\section*{Margin comments on the detection threshold of trace PCA}

\paragraph{The statement under comment.}
Trace features from $N$ batches are collected in vectors $x_i\in\mathbb{R}^p$. A fault adds one common signature to unit-variance noise. Put $n=N-1$ and let $p/n\to g$. If the signature has variance $b$, the largest eigenvalue $\lambda_1$ of the sample covariance matrix separates from the noise eigenvalues if and only if $b>\sqrt g$. In that case
\begin{equation}
\lambda_1\to(1+b)\left(1+\frac gb\right),\qquad
(v\cdot\hat v)^2\to\frac{1-g/b^2}{1+g/b},
\label{result}
\end{equation}
where $v$ is the true unit loading and $\hat v$ the estimated one. For $b\le\sqrt g$ the limits are $(1+\sqrt g)^2$ and $0$. The comments below supply the steps.

\paragraph{1. On ``signature plus noise''.}
The premises are these. For $i=1,\dots,N$,
\begin{equation}
x_i=\mu+t_i v+z_i,\qquad |v|=1,
\label{model}
\end{equation}
with independent noise vectors $z_i\sim\mathcal N(0,I_p)$, so each feature is expressed in units of its noise standard deviation. The mean $\mu$ is unknown. The scores $t_i$ are independent of the noise. They may be random or a fixed sequence, so a steady drift is admitted. The sample covariance matrix and the signature variance are
\begin{equation}
S=\frac1n\sum_{i=1}^N(x_i-\bar x)(x_i-\bar x)^T,\qquad
\frac1n\sum_{i=1}^N(t_i-\bar t)^2\to b>0 .
\label{cov}
\end{equation}
The numbers $b$ and $g$ stay fixed and finite, with $g>0$, while $p$ and $n$ grow. Every limit is a limit in probability.

\paragraph{2. On ``subtract the mean''.}
Let $Q$ be an $N\times n$ matrix whose orthonormal columns are orthogonal to the vector of ones. Then $QQ^T$ is the centring projection. With $X=(x_1,\dots,x_N)$ and $Z=(z_1,\dots,z_N)$,
\begin{equation}
S=\frac1n(XQ)(XQ)^T,\qquad XQ=v\tau^T+W,\qquad \tau=Q^Tt,\quad W=ZQ .
\label{centre}
\end{equation}
The mean $\mu$ has dropped out. Because the columns of $Q$ are orthonormal, the $p\times n$ matrix $W$ again has independent standard normal entries. Also $|\tau|^2=\sum_i(t_i-\bar t)^2$, hence $|\tau|^2/n\to b$.

\paragraph{3. On ``choose axes along the signature''.}
Rotate feature space so that $v$ becomes the first axis. Eigenvalues do not change, the law of $W$ does not change, and $(v\cdot\hat v)^2$ becomes the squared first component of the top eigenvector. The first row of the rotated data is $y^T=\tau^T+w_1^T$, with $w_1\sim\mathcal N(0,I_n)$. The other rows form a $(p-1)\times n$ matrix $Y$ of pure noise, independent of $y$. Moreover
\begin{equation}
\frac{|y|^2}{n}=\frac{|\tau|^2}{n}+\frac{2\,\tau\cdot w_1}{n}+\frac{|w_1|^2}{n}\to b+0+1 ,
\label{ynorm}
\end{equation}
since the middle term has, for given $\tau$, mean zero and variance $4|\tau|^2/n^2\to0$.

\paragraph{4. On ``the eigenvalue equation reduces to a scalar''.}
Write $B=YY^T/n$ and $K=Y^TY/n$. These matrices share their nonzero eigenvalues; let $\kappa$ be the largest. In block form
\begin{equation}
S=\begin{pmatrix} y^Ty/n & y^TY^T/n\\ Yy/n & B\end{pmatrix}.
\label{block}
\end{equation}
From $(z-K)Y^T=Y^T(z-B)$ follows $Y^T(z-B)^{-1}=(z-K)^{-1}Y^T$. The Schur complement of the lower block is therefore
\begin{equation}
z-\frac1n y^T\left[1+(z-K)^{-1}K\right]y=z\,[1-\Phi_n(z)],\qquad
\Phi_n(z)=\frac1n\,y^T(z-K)^{-1}y ,
\label{phi}
\end{equation}
because $1+(z-K)^{-1}K=z(z-K)^{-1}$. Thus
\begin{equation}
\det(z-S)=\det(z-B)\,z\,[1-\Phi_n(z)] .
\label{det}
\end{equation}
For $z>\kappa$ the first two factors are positive. There $\Phi_n$ falls strictly from $+\infty$ to $0$; the divergence at $\kappa$ holds with probability one, since the Gaussian part of $y$ is independent of $K$ and so $y$ is not orthogonal to the top eigenspace. Hence $\Phi_n(z)=1$ has one root above $\kappa$, and this root is $\lambda_1$. Cauchy interlacing puts the second eigenvalue of $S$ at or below $\kappa$.

\paragraph{5. On ``and similarly for the eigenvector''.}
Let $(a,u)$ be the unit eigenvector for $\lambda_1$. The lower rows of $S$ give $u=a(\lambda_1-B)^{-1}Yy/n$. Here $a\ne0$, for $a=0$ would make $\lambda_1>\kappa$ an eigenvalue of $B$. Normalisation then reads
\begin{equation}
\frac1{a^2}=1+\frac1n\,y^T(\lambda_1-K)^{-2}K\,y
=1-\lambda_1\Phi_n'(\lambda_1)-\Phi_n(\lambda_1).
\label{norm}
\end{equation}
The second form uses $(\lambda-K)^{-2}K=\lambda(\lambda-K)^{-2}-(\lambda-K)^{-1}$ and $\Phi_n'(z)=-y^T(z-K)^{-2}y/n$. Since $\Phi_n(\lambda_1)=1$,
\begin{equation}
(v\cdot\hat v)^2=a^2=-\frac{1}{\lambda_1\,\Phi_n'(\lambda_1)} .
\label{cosfinite}
\end{equation}
Equation \eqref{cosfinite} holds at finite $n$ and $p$. The level $\Phi_n=1$ fixes the eigenvalue $\lambda_1$, and the slope of $\Phi_n$ there then gives the squared cosine.

\paragraph{6. On ``the quadratic form concentrates''.}
Two theorems for Gaussian noise enter here. By the Marchenko--Pastur theorem the eigenvalue distribution of $K$ tends to a nonrandom law $F$. By the theorem of Geman and of Bai and Yin, $\kappa\to z_*=(1+\sqrt g)^2$. So for fixed $z>z_*$ the matrix $R=(z-K)^{-1}$ has norm $1/(z-\kappa)$, which stays bounded, and
\begin{equation}
G_n(z)=\frac1n\,\mathrm{tr}\,R\to G(z)=\int\frac{dF(x)}{z-x}.
\label{G}
\end{equation}
The law of $K$ is invariant under rotations of $\mathbb{R}^n$, and $y$ is independent of $K$. Therefore $y^TRy/|y|^2$ has the law of $w^TRw/|w|^2$ with an independent $w\sim\mathcal N(0,I_n)$. In the eigenbasis of $R$ the form $w^TRw$ is a weighted sum of squares $w_k^2$, each of mean 1 and variance 2. Given $R$, the ratio $w^TRw/n$ has mean $G_n$ and variance $2\,\mathrm{tr}R^2/n^2\le2\|R\|^2/n\to0$. With $|w|^2/n\to1$ and \eqref{ynorm},
\begin{equation}
\Phi_n(z)\to(1+b)\,G(z),\qquad z>z_* .
\label{philim}
\end{equation}
The shape of the score sequence has disappeared; its variance $b$ is all that remains. A drift and a random fluctuation of equal variance have the same limits.

\paragraph{7. On ``$G$ satisfies a quadratic equation''.}
Let $r_j^T$, $j=1,\dots,p-1$, be the rows of $Y$, so that $K=\sum_j r_jr_j^T/n$. The trace of $(z-K)R=I$, divided by $n$, is
\begin{equation}
zG_n-1=\frac1n\sum_{j=1}^{p-1}T_j,\qquad T_j=\frac1n\,r_j^TRr_j .
\label{trace}
\end{equation}
Remove row $j$ from $K$, call the resulting inverse $R_j$, and set $q_j=r_j^TR_jr_j/n$. The Sherman--Morrison formula gives
\begin{equation}
T_j=\frac{q_j}{1-q_j}.
\label{sm}
\end{equation}
Now $r_j$ is independent of $R_j$, so the variance bound of comment 6 yields $q_j-\mathrm{tr}R_j/n\to0$. The difference $R-R_j$ is positive, of rank one and bounded above by $R$; its trace is thus at most $\|R\|$, and $\mathrm{tr}R_j/n$ has the limit $G$ too. Hence $q_j\to G$. Since $T_j\le\|R\|\,|r_j|^2/n$ stays bounded in probability, $G<1$ and $T_j\to G/(1-G)$.

The sum needs one more argument. On the event $\kappa\le(z+z_*)/2$, whose probability tends to one, $T_j$ is at most a constant times $|r_j|^2/n$, which has bounded second moment. So the mean absolute error of one $T_j$ on this event tends to zero. The rows are exchangeable, so the average of the $T_j$ has a mean absolute error no larger than that of one term. With $(p-1)/n\to g$, equation \eqref{trace} becomes $zG-1=gG/(1-G)$, or
\begin{equation}
z=\psi(G),\qquad \psi(x)=\frac1x+\frac{g}{1-x}.
\label{psi}
\end{equation}

\paragraph{8. On ``take the appropriate root''.}
The derivative
\begin{equation}
\psi'(x)=-\frac1{x^2}+\frac{g}{(1-x)^2}
\label{dpsi}
\end{equation}
is negative for $0<x<x_*$ and vanishes at $x_*=1/(1+\sqrt g)$, where $\psi(x_*)=(1+\sqrt g)^2=z_*$. As $z\to\infty$, $G(z)\to0$. On its way down from infinity to $z_*$ the continuous function $G$ cannot meet the value $x_*$, because that value belongs to $z=z_*$. So $0<G(z)<x_*$ for all $z>z_*$. On this interval $\psi$ is strictly decreasing, and $G$ is its inverse. In particular $G(z)$ rises to $x_*$ as $z$ falls to $z_*$.

\paragraph{9. On ``hence the threshold''.}
By \eqref{philim} the limiting form of $\Phi_n(\lambda)=1$ is $G(\lambda)=1/(1+b)$. Comment 8 shows that a solution $\lambda>z_*$ exists if and only if
\begin{equation}
\frac1{1+b}<\frac1{1+\sqrt g}\quad\Longleftrightarrow\quad b>\sqrt g .
\label{threshold}
\end{equation}
The solution is then
\begin{equation}
\lambda=\psi\!\left(\frac1{1+b}\right)=1+b+\frac{g(1+b)}{b}=(1+b)\left(1+\frac gb\right).
\label{lambda}
\end{equation}
The random root follows it: for small $\varepsilon>0$ the limits of $\Phi_n(\lambda-\varepsilon)$ and $\Phi_n(\lambda+\varepsilon)$ lie above and below 1, so $\lambda_1$ is caught between these points.

Now let $b\le\sqrt g$. At any fixed $z>z_*$ the limit of $\Phi_n(z)$ is $(1+b)G(z)<(1+b)/(1+\sqrt g)\le1$, so $\lambda_1<z$ with probability tending to one. Since also $\lambda_1>\kappa\to z_*$, the top eigenvalue tends to the noise edge.

Above threshold the distance from that edge is
\begin{equation}
\lambda-z_*=b+\frac gb-2\sqrt g=\frac{(b-\sqrt g)^2}{b}.
\label{gap}
\end{equation}
The gap opens quadratically in $b-\sqrt g$.

\paragraph{10. On ``differentiate to obtain the cosine''.}
Convergence of functions does not by itself give convergence of slopes; convexity closes this gap. $\Phi_n$ is convex above $\kappa$. For $b>\sqrt g$ and $|\lambda_1-\lambda|<\delta$, with $\lambda-2\delta>z_*$,
\begin{equation}
\frac{\Phi_n(\lambda-\delta)-\Phi_n(\lambda-2\delta)}{\delta}\le\Phi_n'(\lambda_1)\le
\frac{\Phi_n(\lambda+2\delta)-\Phi_n(\lambda+\delta)}{\delta}
\label{convex}
\end{equation}
once $\kappa<\lambda-2\delta$. Let $n\to\infty$, then $\delta\to0$: both bounds tend to $(1+b)G'(\lambda)$. Since $G$ inverts $\psi$, and $1-G(\lambda)=b/(1+b)$,
\begin{equation}
G'(\lambda)=\frac1{\psi'(1/(1+b))}=-\frac{1}{(1+b)^2(1-g/b^2)} .
\label{dG}
\end{equation}
Insertion in \eqref{cosfinite} gives
\begin{equation}
(v\cdot\hat v)^2\to\frac{(1+b)(1-g/b^2)}{(1+b)(1+g/b)}=\frac{1-g/b^2}{1+g/b}.
\label{cosine}
\end{equation}

For $b\le\sqrt g$ fix $z>z_*$. With probability tending to one $\lambda_1<z$, and convexity gives
\begin{equation}
-\Phi_n'(\lambda_1)\ge\frac{\Phi_n(z)-\Phi_n(z+\delta)}{\delta}\to(1+b)\,\frac{G(z)-G(z+\delta)}{\delta}.
\label{below}
\end{equation}
As $\delta\to0$ the right side tends to $-(1+b)G'(z)$. This grows without bound as $z\to z_*$, because $\psi'(x_*)=0$. So $-\Phi_n'(\lambda_1)\to\infty$, and \eqref{cosfinite} gives $(v\cdot\hat v)^2\to0$. The estimated loading loses its alignment at the same threshold at which the eigenvalue joins the edge.

\paragraph{11. On ``a weak common signature'': a heater-ageing mode.}
Take $p=400$ furnace features from $N=50$ batches. Assume a model in which heater ageing moves every feature linearly in batch number, up or down, by a total of $D=0.4$ noise standard deviations between the first and the last batch. The noise obeys comment 1. Then $v_k=\pm1/\sqrt p$ and, up to a constant that centring removes, $t_i=\sqrt p\,D\,[i-(N+1)/2]/(N-1)$. With $\sum_i[i-(N+1)/2]^2=N(N^2-1)/12$,
\begin{equation}
b=\frac{p\,D^2N(N+1)}{12(N-1)^2}=5.66.
\label{drift}
\end{equation}

The limit formulas are evaluated at $g=p/(N-1)=8.16$. The threshold is $\sqrt g=2.86$, so this mode lies above it. The noise edge is at 14.88, the top eigenvalue at 16.27, and their gap is 1.39. The expectation of $S$ has the eigenvalue $1+b=6.66$ along $v$; the limiting sample eigenvalue is larger by the factor $1+g/b=2.44$. The squared cosine is 0.305, which places the estimated loading at an angle of $56.5^\circ$ to the true one. By the limit formulas the mode separates from the noise, but more than half of the squared length of its estimated loading is noise.

Setting $b=\sqrt g$ in \eqref{drift} gives the drift at the limiting PCA threshold,
\begin{equation}
D_*=(N-1)\sqrt{\frac{12\sqrt g}{pN(N+1)}}=0.284
\label{dmin}
\end{equation}
noise standard deviations per feature over the whole run. An assumed weaker drift of 0.2 gives $b=1.42$, below the threshold. For that value the limits put the top eigenvalue at the noise edge and the squared cosine at zero.

The plot below shows the limiting squared cosine against the total drift $D$, with $p=400$ features and $N=50$ batches held fixed. It is zero up to $D_*=0.284$ and then rises continuously, steeply at first and more slowly for larger drifts.

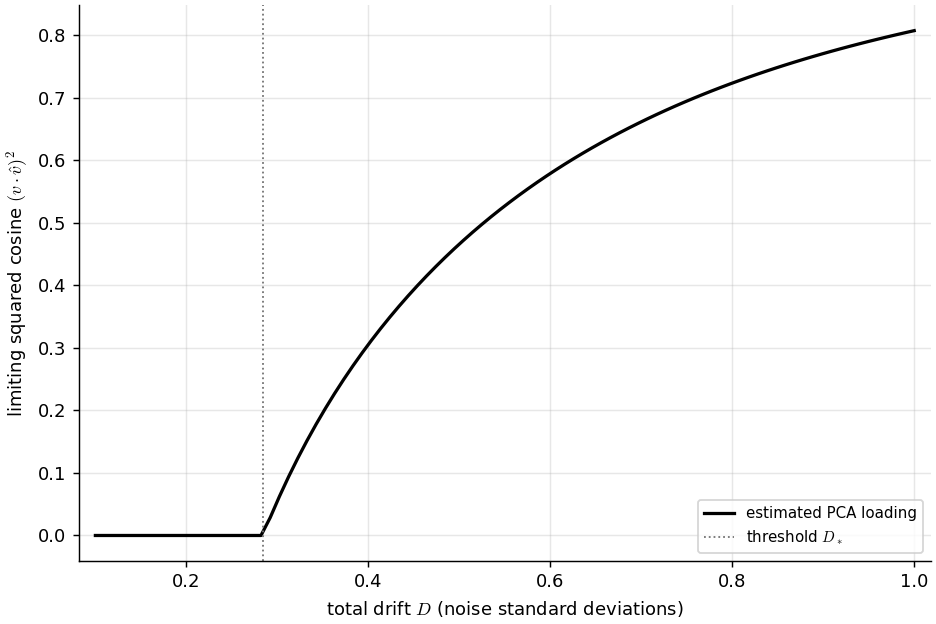

